# Grain size at which boundary grooves open a film to the substrate

## Premises and conventions

I want the grain radius at which a polycrystalline film, brought to surface equilibrium at fixed volume, first lets its boundary grooves touch the substrate. My premises are these.

1. The substrate is flat and rigid and lies at $z=0$. Each grain is represented by a circular cell of radius $R$ whose vertical grain boundary stands at $r=R$.
2. The film surface is $z(r)$, with $r$ measured from the grain axis. While the film is closed, $z>0$ everywhere.
3. The surface energy per area $\gamma_s$ and the boundary energy per area $\gamma_b$ are constants, independent of orientation, with $0<\gamma_b<2\gamma_s$. Strain energy and gravity are left out of the model.
4. Neighbouring grains have the same profile, so half of each boundary's energy is charged to each cell.
5. Matter moves along the surface within the cell, and the cell's volume is conserved. I call $h$ the mean thickness, so that

$$2\pi\int_0^R r\,z\,dr=\pi R^2h. \tag{1}$$

The angle $\beta$ is the inclination of the surface to the horizontal at the groove root, counted positive where the surface descends towards the boundary: $z'(R)=-\tan\beta$.

The boundary in one cell has area $2\pi R\,z(R)$. With half its energy charged to the cell, the energy of a closed film is

$$E[z]=2\pi\gamma_s\int_0^R r\sqrt{1+z'^2}\,dr+\pi R\gamma_b\,z(R)+E_0. \tag{2}$$

The film–substrate interface keeps its area $\pi R^2$ as long as the film is closed. Its energy therefore sits in the constant $E_0$ and cannot affect the shape before contact.

## Stationary profile

I vary $z\to z+\varepsilon\eta$. Conservation of volume requires $\int_0^R r\eta\,dr=0$. With the abbreviation

$$p=\frac{z'}{\sqrt{1+z'^2}},$$

the first variation, after one integration by parts, is

$$\left.\frac{dE}{d\varepsilon}\right|_0=-2\pi\gamma_s\int_0^R (rp)'\eta\,dr+2\pi R\left[\gamma_s p(R)+\frac{\gamma_b}{2}\right]\eta(R). \tag{3}$$

The contribution from $r=0$ vanishes because of the factor $r$.

First I take variations with $\eta(R)=0$. The integral must vanish for every such $\eta$ that satisfies $\int r\eta\,dr=0$, so $(rp)'$ has to be proportional to $r$:

$$(rp)'=-kr,\qquad k\ \text{constant}. \tag{4}$$

With (4) the integral in (3) vanishes for all permitted variations. I then take one with $\eta(R)\ne0$, and the bracket must vanish too. Since $p(R)=-\tan\beta/\sqrt{1+\tan^2\beta}=-\sin\beta$, this gives

$$\boxed{\sin\beta=\frac{\gamma_b}{2\gamma_s}} \tag{5}$$

This is the vertical force balance at the root: two surfaces, each pulling upwards with $\gamma_s\sin\beta$, hold the boundary's downward pull $\gamma_b$.

Integrating (4) gives $rp=-kr^2/2+C$. At $r=0$ the left side is zero, so $C=0$ and $p=-r/a$ with $a=2/k$. Condition (5) fixes $a=R/\sin\beta$. Solving $p=-r/a$ for the slope,

$$z'=\frac{p}{\sqrt{1-p^2}}=-\frac{r}{\sqrt{a^2-r^2}},$$

and integrating inwards from the edge, I obtain

$$z_{\rm eq}(r)=z_R+\sqrt{a^2-r^2}-a\cos\beta,\qquad a=\frac{R}{\sin\beta}. \tag{6}$$

The top of the grain is a spherical cap of radius $a$. Its lowest point is the groove root, at height $z_R$.

## The cap is the minimum

Stationarity alone would also admit a maximum or a saddle, so I compare (6) with any other profile $z_{\rm eq}+\eta$ of the same volume. The function $\sqrt{1+q^2}$ is strictly convex in $q$ and lies above its tangents. Hence

$$E[z_{\rm eq}+\eta]-E[z_{\rm eq}]\ \ge\ -\frac{2\pi\gamma_s}{a}\int_0^R r^2\eta'\,dr+\pi R\gamma_b\,\eta(R).$$

Integration by parts, with $\int r\eta\,dr=0$, turns the integral into $R^2\eta(R)$. The right side becomes

$$\pi R\,\eta(R)\left(\gamma_b-2\gamma_s\frac{R}{a}\right)=0$$

by (5). Equality requires $\eta'=0$ throughout. Then $\eta$ is a constant, and the volume condition makes that constant zero. The cap is therefore the unique minimum of (2) among radial profiles of the given volume.

## Height of the groove root

The root height $z_R$ follows from the volume. Inserting (6) into (1),

$$h=z_R+\frac{2}{R^2}\int_0^R r\sqrt{a^2-r^2}\,dr-a\cos\beta.$$

The integral equals $\left[a^3-(a^2-R^2)^{3/2}\right]/3=a^3(1-\cos^3\beta)/3$. With $a=R/\sin\beta$,

$$h-z_R=R\,\frac{2(1-\cos^3\beta)-3\cos\beta\sin^2\beta}{3\sin^3\beta}.$$

Replacing $\sin^2\beta$ by $1-\cos^2\beta$ in the numerator gives

$$z_R=h-R\,G(\beta),\qquad G(\beta)=\frac{2-3\cos\beta+\cos^3\beta}{3\sin^3\beta}. \tag{7}$$

So $RG$ is the depth of the root below the mean thickness. It is also the volume of the cap divided by the area of its base.

A shorter form is useful. Let $t=\tan(\beta/2)$. The numerator factors as $(1-\cos\beta)^2(2+\cos\beta)$, and $(1-\cos\beta)/\sin\beta=t$. With $\cos\beta=(1-t^2)/(1+t^2)$ and $\sin\beta=2t/(1+t^2)$,

$$G=\frac{t^2(2+\cos\beta)}{3\sin\beta}=\frac{t(3+t^2)}{6}. \tag{8}$$

## Opening condition

The root touches the substrate when $z_R=0$. From (7), the critical thickness at given grain radius and the critical radius at given thickness are

$$\boxed{h_c=R\,\frac{2-3\cos\beta+\cos^3\beta}{3\sin^3\beta},\qquad R_c=h\,\frac{3\sin^3\beta}{2-3\cos\beta+\cos^3\beta}=\frac{6h}{t(3+t^2)}} \tag{9}$$

For $R<R_c$ the equilibrium cap has $z_R>0$, and the film is closed. For $R>R_c$ no closed equilibrium exists. A closed film can be varied with either sign of $\eta$, so its equilibrium would have to be (6), whose root would then lie below the substrate.

I can also show that a flat film meets no energy barrier on one path to opening. For $R>R_c$ I take the profiles

$$z_s(r)=(1-s)h+s\,z_{\rm eq}(r),\qquad 0\le s\le1,$$

all of which have the required volume. As a function of $s$, expression (2) is convex and has its unique minimum at $s=1$, so it falls steadily as $s$ rises from zero. The lowest point of each profile with $s>0$ is its edge, at height

$$z_s(R)=h-sRG.$$

It reaches the substrate at $s=h/(RG)=R_c/R<1$. Up to that contact each profile is a closed film and the energy has fallen all the way. After contact, exposed substrate would add a new energy term, so (2) does not determine the later shape.

## A second route to the angle

The factor of two in (5) controls the result, so I check it with total energies instead of local conditions. I consider caps of the same volume with a free edge angle $\theta$ and set $\tau=\tan(\theta/2)$. The curved area of such a cap, divided by $\pi R^2$, is

$$\frac{2}{R^2}\int_0^R\frac{r\,dr}{\sqrt{1-(r/R)^2\sin^2\theta}}=\frac{2(1-\cos\theta)}{\sin^2\theta}=1+\tau^2.$$

By (7) and (8), volume conservation puts the root at $h-R(3\tau+\tau^3)/6$. The energy is then

$$\frac{E-E_0}{\pi R^2\gamma_s}=1+\tau^2+\frac{\gamma_b}{\gamma_s}\left(\frac hR-\frac{3\tau+\tau^3}{6}\right),$$

with the derivative

$$\frac{d}{d\tau}\frac{E-E_0}{\pi R^2\gamma_s}=2\tau-\frac{\gamma_b}{2\gamma_s}(1+\tau^2)=(1+\tau^2)\left(\sin\theta-\frac{\gamma_b}{2\gamma_s}\right).$$

It changes from negative to positive at $\sin\theta=\gamma_b/(2\gamma_s)$, which is (5). A steeper cap costs surface and saves boundary, and the two balance at this angle.

## Bounds on the critical radius

Equation (8) shows that $G$ increases with $t$. Since $\beta<\pi/2$ means $t<1$, I have $G<2/3$. In the other direction, $t=\sin\beta/(1+\cos\beta)>\sin\beta/2$ and $G>t/2$, so $G>\sin\beta/4=\gamma_b/(8\gamma_s)$. Together,

$$\frac{3h}{2}<R_c<\frac{8\gamma_s}{\gamma_b}\,h. \tag{10}$$

A film whose grain radius is at most $3h/2$ therefore stays closed for every energy ratio allowed by the premises. The upper bound becomes the limiting law for weak boundaries: as $\gamma_b/\gamma_s\to0$, $\cos\beta\to1$ and $G/\sin\beta\to1/4$, so the ratio of $R_c$ to $8\gamma_sh/\gamma_b$ tends to one.

At fixed energy ratio $R_c$ is proportional to $h$. Doubling the thickness doubles the grain radius that the closed film can carry.

## Illustration: a model for a Pt film on zirconia

I represent the Pt film on zirconia by a model metal film on a flat oxide, with an assumed surface energy $\gamma_s=$ 2.0 J/m² and an assumed boundary energy $\gamma_b=$ 0.8 J/m². The resulting radii belong to this model and are not measured properties of Pt. The mean thickness is set to $h=$ 50 nm.

Equation (5) gives $\sin\beta=$ 0.200, hence $\beta=$ 11.5 degrees and $t=$ 0.101. From (8), $G=$ 0.0507. The critical radius is

$$R_c=\frac hG=987\ \text{nm},$$

which corresponds to a grain diameter of 1.97 µm. The bounds (10) are 75 nm and 1000 nm, and $R_c$ lies between them.

For grains of radius 400 nm the root sits 20.3 nm below the mean thickness, at a height of 29.7 nm above the substrate, so the model film is closed. If the grains coarsen to a radius of 1500 nm at the same mean thickness, (9) asks for at least 76.0 nm of metal. The film has less than that, and its equilibrium grooves open to the oxide.

The groove root, at the right end of each curve, sinks as the grain radius grows: it lies above the substrate for $R=$ 400 nm, touches it at $R_c$ and would lie below it for $R=$ 1500 nm. The curves are the caps (6) plotted against $r/R$, with $h=$ 50 nm, $\gamma_s=$ 2.0 J/m² and $\gamma_b=$ 0.8 J/m² held fixed. The cap for the largest radius crosses the substrate, so it is not a possible shape of a closed film.

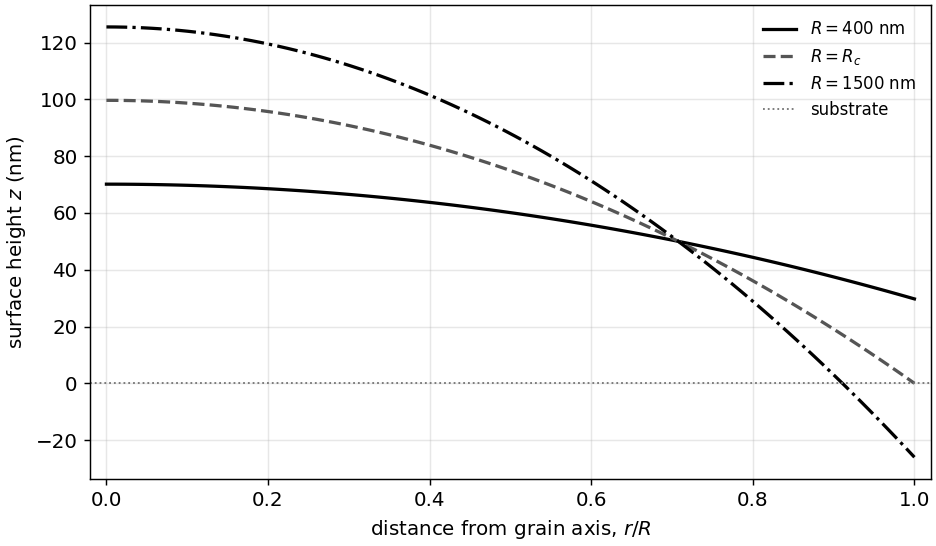

